\paragraph{Problem.}
Identical molecules lie head to tail at spacing $a$ on an infinite line. Each is a point dipole with permanent axial moment $\mu_0$ and linear axial polarisability $\alpha$, and all carry the same total moment $\mu$. Find $\mu$ and the dipolar energy per molecule $U$, measured from isolated molecules. Use SI units with $k=1/(4\pi\varepsilon_0)$.

\paragraph{Wrong attempt.}
A dipole produces the axial field $2k\mu/r^3$ at distance $r$, so the two halves of the chain give at each site
\begin{equation}\label{field}
E=T\mu,\qquad T=2\sum_{n=1}^{\infty}\frac{2k}{(na)^3}=\frac{4\zeta(3)k}{a^3}.
\end{equation}
Solving $\mu=\mu_0+\alpha E$ under the premise $x<1$ gives
\begin{equation}\label{moment}
\mu=\frac{\mu_0}{1-x},\qquad x=\alpha T=\frac{4\zeta(3)k\alpha}{a^3}.
\end{equation}
Sharing each pair energy between its two partners, the attempt concludes
\begin{equation}\label{wrong}
U_{\mathrm w}=-\tfrac12T\mu^2=\frac{U_0}{(1-x)^2}\qquad\text{(wrong)},
\end{equation}
where $U_0=-\tfrac12T\mu_0^2$ is the energy of the unpolarisable chain.

\paragraph{Symptom.}
With $E_0=T\mu_0$, expansion gives $U_{\mathrm w}=U_0-\alpha E_0^2+O(\alpha^2)$. The induction energy of a molecule in a field $E_0$ is $-\tfrac12\alpha E_0^2$, so the first-order term is twice what it should be.

The force fails too. A cut between neighbours separates $n$ pairs at distance $na$, each attracting with $6k\mu^2/(na)^4$. The total attraction is
\begin{equation}\label{force}
F=\sum_{n=1}^{\infty}n\,\frac{6k\mu^2}{(na)^4}=\frac{6\zeta(3)k\mu^2}{a^4}.
\end{equation}
Stretching every spacing by $da$ takes the work $F\,da$ per molecule, which requires $dU/da=F$. Instead, $dU_{\mathrm w}/da=F(1+x)/(1-x)$.

\paragraph{Faulty line.}
Equations \eqref{field} and \eqref{moment} stand. Equation \eqref{wrong} takes the interaction of the polarised molecules for the whole energy and omits the work of polarising them.

\paragraph{Mended derivation.}
Holding an induced moment $p$ requires the field $p/\alpha$, so creating it costs $\int_0^p(p'/\alpha)\,dp'=p^2/(2\alpha)$. For a uniform trial moment $m$ the energy per molecule is therefore
\begin{equation}
W(m)=-\tfrac12Tm^2+\frac{(m-\mu_0)^2}{2\alpha}.
\end{equation}
The condition $W'(m)=0$ reproduces \eqref{moment}, and $W''=(1-x)/\alpha$ makes this a minimum for $x<1$. There $\mu-\mu_0=\alpha T\mu$, so the cost equals $\tfrac12T\mu(\mu-\mu_0)$. Adding it to $-\tfrac12T\mu^2$ gives
\begin{equation}\label{right}
\boxed{U=-\tfrac12T\mu_0\mu=-\frac{2\zeta(3)\,\mu_0\mu}{4\pi\varepsilon_0a^3}=\frac{U_0}{1-x}.}
\end{equation}
Both checks now succeed: $U=U_0-\tfrac12\alpha E_0^2+O(\alpha^2)$, and $dU/da$ equals the force \eqref{force}.

\paragraph{Size of the error.}
From \eqref{wrong} and \eqref{right},
\begin{equation}
\frac{U_{\mathrm w}}{U}=\frac{\mu}{\mu_0}=\frac{1}{1-x},\qquad
\frac{U_{\mathrm w}-U_0}{U-U_0}=\frac{2-x}{1-x}.
\end{equation}
The cooperative part of the energy, $U-U_0$, is thus overstated by more than a factor of two throughout $0<x<1$.

Model the O--H$\cdots$O chain of solid methanol, projected on its axis, with the assumed values $a=3.0$~\AA, $\mu_0=1.5$~D and $k\alpha=2.0$~\AA$^3$. The results belong to this model and are not data for methanol. They are $x=0.356$, $\mu=2.33$~D and, per mole of molecules,
\begin{equation}
\begin{aligned}
U_0&=-12.1\ \mathrm{kJ\,mol^{-1}},\\
U&=-18.7\ \mathrm{kJ\,mol^{-1}},\\
U_{\mathrm w}&=-29.1\ \mathrm{kJ\,mol^{-1}}\quad\text{(wrong)}.
\end{aligned}
\end{equation}
The attempt overbinds by the omitted polarisation cost, $10.4\ \mathrm{kJ\,mol^{-1}}$. This is 55\,\% of the correct binding energy, and it inflates the cooperative part by a factor of 2.55.

The correct energy $U$ and the wrong energy $U_{\mathrm w}$ are compared in the figure with the first-order result $U_0-\tfrac12\alpha E_0^2$, as functions of $k\alpha$ at fixed $a=3.0$~\AA{} and $\mu_0=1.5$~D. Both start from $U_0$, but $U$ leaves it along the first-order line, whereas $U_{\mathrm w}$ falls with twice that slope. The gap between $U$ and $U_{\mathrm w}$ is the omitted polarisation cost, which widens ever faster as the polarisability grows.

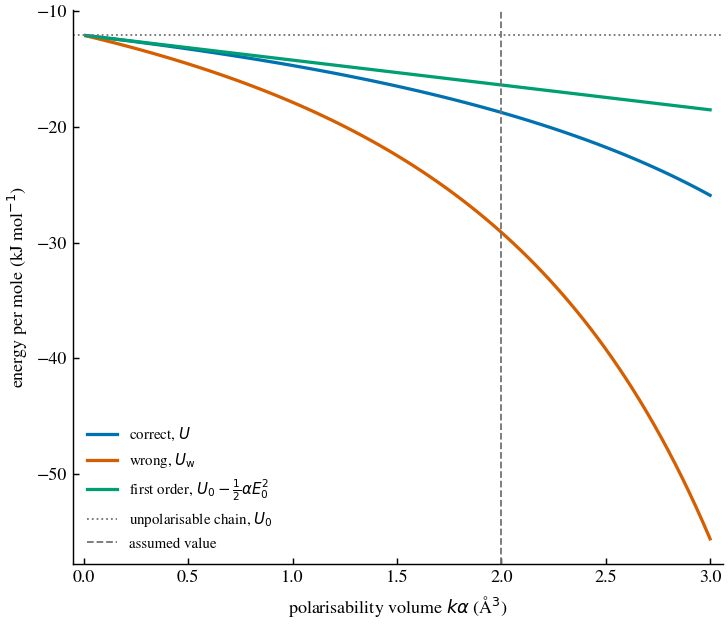

